Appendix. A manufactured source for concentration-dependent dopant diffusion

Conventions

The dopant concentration C(x,t) on 0 ≤ x ≤ L obeys, for t ≥ 0,

(1)  ∂C/∂t = ∂/∂x (D ∂C/∂x) + S,  D = D0 + D1 C/ni.

The flux is J = −D ∂C/∂x, and J = 0 at both ends. The source S counts atoms added per volume and time, so a positive S adds dopant. The coefficients D0, D1 and the carrier density ni are positive and constant in x and t. The chosen profile is

(2)  C* = A + B E cos(kx),  E = exp(−t/τ),  k = mπ/L,

with A > B > 0, τ > 0 and m a positive integer. Hence C* > 0 at all x and t considered. Two abbreviations are used: D_A = D0 + D1 A/ni is the diffusivity at the mean concentration A, and σ(y) = (sin y)/y.

Problem 1. The diffusion term

Show that for the linear D of (1)

(3)  ∂/∂x (D ∂C/∂x) = D ∂²C/∂x² + (D1/ni)(∂C/∂x)² = ∂²Φ/∂x²,  Φ(C) = D0 C + D1 C²/(2ni).

Solution. The product rule gives D ∂²C/∂x² + (∂D/∂x)(∂C/∂x). Since D depends on x through C, ∂D/∂x = (D1/ni) ∂C/∂x, which gives the first form. For the second, dΦ/dC = D0 + D1 C/ni = D, so ∂Φ/∂x = D ∂C/∂x. One more derivative completes (3).

Problem 2. The source

Find the S for which C* satisfies (1).

Solution. Equation (1) fixes S as the time derivative of C* minus its diffusion term. The derivatives are

∂C*/∂t = −(B E/τ) cos(kx),
∂C*/∂x = −k B E sin(kx),
∂²C*/∂x² = −k² B E cos(kx).

Inserted into the first form of (3), they give

(4)  S = −(B E/τ) cos(kx) + k² B E cos(kx) (D0 + D1 C*/ni) − (D1/ni) k² B² E² sin²(kx).

The first term is the imposed decay. The second replaces what diffusion with the local D carries away from a maximum. The third cancels the contribution of the gradient of D. In a simulator, S is evaluated from x and t through C*, and not from the computed concentration.

Problem 3. The source in harmonics

Write (4) as a sum of cosines, and find the total rate at which S adds atoms.

Solution. In the second term of (4), D = D_A + (D1/ni) B E cos(kx). The part proportional to D1 B² then combines with the third term through cos² − sin² = cos(2kx):

(5)  S = (k² D_A − 1/τ) B E cos(kx) + (D1/ni) k² B² E² cos(2kx).

Both cosines integrate to zero over 0 ≤ x ≤ L because kL = mπ. The source therefore moves dopant from place to place and leaves the dose, the integral of C over x, at A L.

The choice τ = 1/(k² D_A) removes the first harmonic. What remains is proportional to D1, so the whole source then stems from the concentration dependence of D.

Problem 4. Uniqueness

Let C be a smooth, nonnegative solution of (1) with the source (4), zero flux at both ends, and C = C* at t = 0. Show that C = C* at all later times.

Solution. The profile C* meets the end conditions, since sin(kx) vanishes at x = 0 and x = L. Set w = C − C* and G = Φ(C) − Φ(C*). The source is the same function of x and t in both equations and drops out of their difference:

∂w/∂t = ∂²G/∂x²,  ∂G/∂x = 0 at both ends.

Let p(x,t) be the integral of w from 0 to x. Then ∂p/∂t = ∂G/∂x. Also p = 0 at x = 0 by definition, and p = 0 at x = L because both solutions keep the same dose. Integration by parts gives

½ d/dt ∫ p² dx = ∫ p (∂G/∂x) dx = −∫ w G dx.

From the definition of Φ,

w G = w² [D0 + D1 (C + C*)/(2ni)] ≥ 0.

So ∫ p² dx cannot grow. It starts at zero and stays there, hence p = 0 and w = ∂p/∂x = 0. Within the stated class, C* is the solution against which a simulator can be compared.

Problem 5. The defect of a finite-volume scheme

Divide the interval into N > m cells of width h = L/N with centres x_i = (i − ½)h. Between cells i and i+1 take the flux

J_(i+½) = −½ (D_i + D_(i+1)) (C_(i+1) − C_i)/h,

and set it to zero at the two ends. Time remains continuous, and S is evaluated at the cell centres:

(6)  dC_i/dt = −(J_(i+½) − J_(i−½))/h + S(x_i,t).

Find the defect r_i, defined as the right side of (6) for C_i = C*(x_i,t) minus ∂C*/∂t at x_i.

Solution. For linear D the mean diffusivity times the difference of C is a difference of Φ:

½ (D_i + D_(i+1)) (C_(i+1) − C_i) = Φ_(i+1) − Φ_i.

The flux term of (6) is therefore the second difference (Φ_(i+1) − 2Φ_i + Φ_(i−1))/h². At the end cells this holds with mirrored outer values, which agree with (2) because cos(kx) is even about both ends.

For the chosen profile, with cos² = ½ + ½ cos(2kx),

Φ(C*) = constant in x + D_A B E cos(kx) + (D1/(4ni)) B² E² cos(2kx).

The second difference of cos(qx) is −q² σ(qh/2)² cos(qx), whereas the second derivative is −q² cos(qx). Subtracting the derivative from the difference for q = k and q = 2k yields

(7)  r_i = k² D_A B E [1 − σ(kh/2)²] cos(kx_i) + (D1/ni) k² B² E² [1 − σ(kh)²] cos(2kx_i).

As y → 0, [1 − σ(y)²]/y² → 1/3. The two amplitudes in (7) thus approach k⁴h² D_A B E/12 and k⁴h² (D1/ni) B² E²/3. Halving h divides each by a factor that tends to 4.

Problem 6. From the defect to the error

Let the scheme (6) start from C_i = C*(x_i,0), and let its values stay nonnegative. Bound the error of its cumulated dose.

Solution. Let w_i = C_i − C*(x_i,t), let G_i = Φ(C_i) − Φ(C*(x_i,t)), and let p_(i+½) be h times the sum of w_j over j ≤ i. This p is the error of the dose between the left end and the face i+½.

The sums of cosines over the cell centres follow from

Σ cos(qx_i) = sin(qL)/(2 sin(qh/2)).

They vanish for q = k and q = 2k, since kL = mπ and m < N. So the values S(x_i,t) sum to zero, and so do the r_i. The fluxes in (6) cancel in pairs. The scheme therefore conserves its dose, and p = 0 at both ends.

Subtracting the equation for C* from (6) and summing over j ≤ i gives

dp_(i+½)/dt = (G_(i+1) − G_i)/h + q_(i+½),

where q_(i+½) is h times the sum of r_j over j ≤ i. Define ‖p‖² = h Σ p_(i+½)² over the interior faces. Summation by parts, as in Problem 4, gives

½ d‖p‖²/dt = −h Σ w_i G_i + h Σ p_(i+½) q_(i+½) ≤ ‖p‖ ‖q‖.

The first sum was dropped because w_i G_i ≥ 0, and the Cauchy–Schwarz inequality was applied to the second. Hence ‖p‖ grows at a rate of at most ‖q‖. Since |q_(i+½)| ≤ L max|r_i|, this rate is at most L^(3/2) max|r_i|.

The inequality 1 − σ(y)² ≤ y²/3 bounds the defect. For y² ≤ 3 it follows from σ ≥ 1 − y²/6, and for y² > 3 its right side exceeds 1. With it, (7) gives

max|r_i| ≤ k⁴h² [D_A B E/12 + (D1/ni) B² E²/3].

Integration from 0 to t uses ∫E dt = τ(1 − E) and ∫E² dt = τ(1 − E²)/2. Divided by √L, the result bounds the root-mean-square error of the cumulated dose:

(8)  ‖p‖/√L ≤ L k⁴h² τ [D_A B (1 − E)/12 + D1 B² (1 − E²)/(6ni)].

At fixed t the bound is proportional to h², so the computed cumulated dose converges to that of C* at least at second order.

Problem 7. A fault that the source exposes

A faulty program uses D_i (C_(i+1) − 2C_i + C_(i−1))/h² in place of the flux term of (6), with mirrored outer values. It thus omits the gradient of D. Find the rate at which its mean concentration changes when its values equal C*.

Solution. The sum of S(x_i,t) is zero, so the mean comes from the faulty term alone. With the second difference of the cosine, this term is

−k² σ(kh/2)² B E cos(kx_i) [D_A + (D1/ni) B E cos(kx_i)].

The mean of cos(kx_i) over the cells is zero. The mean of cos²(kx_i) is ½, because the mean of cos(2kx_i) is zero. Therefore

(9)  mean rate = −½ (D1/ni) k² B² E² σ(kh/2)².

As h → 0 this tends to −½ (D1/ni) k² B² E², which is not zero. The fault survives refinement, whereas the scheme (6) conserves its dose on every grid with N > m. A loss of dose under the source (4) thus separates this fault from the defect (7).

Problem 8. Zinc in GaAs with an effective linear D(C)

Apply the results to a model of zinc in GaAs in which one concentration C and one linear D(C) describe the diffusion. The model parameters are assumed: D0 = 2 × 10⁻¹⁴ cm²/s, D1 = 10⁻¹⁴ cm²/s and ni = 10¹⁷ cm⁻³. The test case has L = 1000 nm, m = 1, A = 2 × 10¹⁸ cm⁻³, B = 10¹⁸ cm⁻³ and τ = 7200 s. Find the source at t = 600 s, the defect and the error bound for N = 20 and N = 40, and the dose signal of the fault in Problem 7. All results belong to this model.

Solution. The diffusivity at the mean concentration is D_A = 2.20 × 10⁻¹³ cm²/s, and the decay factor is E = 0.920. Equation (5) becomes

S = P cos(πx/L) + Q cos(2πx/L),
P = 7.20 × 10¹³ cm⁻³ s⁻¹,
Q = 8.35 × 10¹³ cm⁻³ s⁻¹.

Its values along the interval are as follows; a negative entry removes dopant.

x/L | C* (cm⁻³) | S (cm⁻³ s⁻¹)
0 | 2.92 × 10¹⁸ | 1.56 × 10¹⁴
1/4 | 2.65 × 10¹⁸ | 5.09 × 10¹³
1/2 | 2 × 10¹⁸ | −8.35 × 10¹³
3/4 | 1.35 × 10¹⁸ | −5.09 × 10¹³
1 | 1.08 × 10¹⁸ | 1.16 × 10¹³

At x = L/4 the three terms of (4), in their order, are −9.04 × 10¹³, 1.83 × 10¹⁴ and −4.18 × 10¹³ cm⁻³ s⁻¹. Their sum is the entry in the table. The first harmonic would vanish for τ = 1/(k² D_A) = 4610 s.

The amplitudes of the two cosines in the defect (7), and the bound (8) divided by the dose A L, are

N | cos(kx) (cm⁻³ s⁻¹) | cos(2kx) (cm⁻³ s⁻¹) | relative dose-error bound
20 | 4.10 × 10¹¹ | 6.85 × 10¹¹ | 3.53 × 10⁻⁴
40 | 1.03 × 10¹¹ | 1.72 × 10¹¹ | 8.82 × 10⁻⁵

From the first grid to the second, the amplitudes fall by factors of 3.998 and 3.990, close to the limit 4. The bound falls by exactly 4, since (8) is proportional to h².

If the faulty program is started from C* at this time, (9) gives mean rates of −4.17 × 10¹³ cm⁻³ s⁻¹ for N = 20 and −4.18 × 10¹³ cm⁻³ s⁻¹ for N = 40. Relative to A, the first is −2.08 × 10⁻⁵ s⁻¹. On both grids the magnitude of this rate exceeds ten times the sum of the two defect amplitudes. The correct scheme has a mean rate of zero, so in this model the source (4) reveals the missing gradient of D already on the coarser grid.

The magnitude of the rate is plotted against the number of cells N for the mean rate (9) of the fault and for the two cosine amplitudes of the defect (7), at t = 600 s and with the other parameters of the test case held fixed. The defect amplitudes fall nearly as 1/N², whereas the rate of the fault stays almost constant.

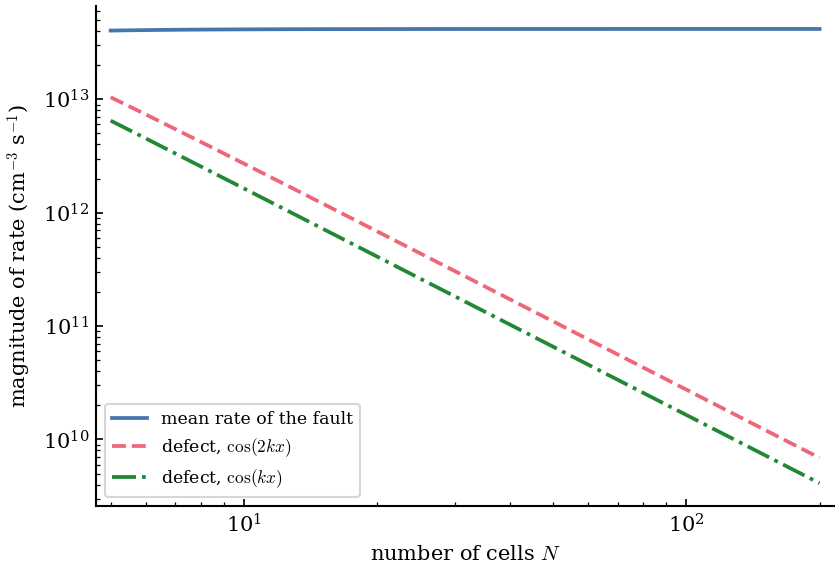

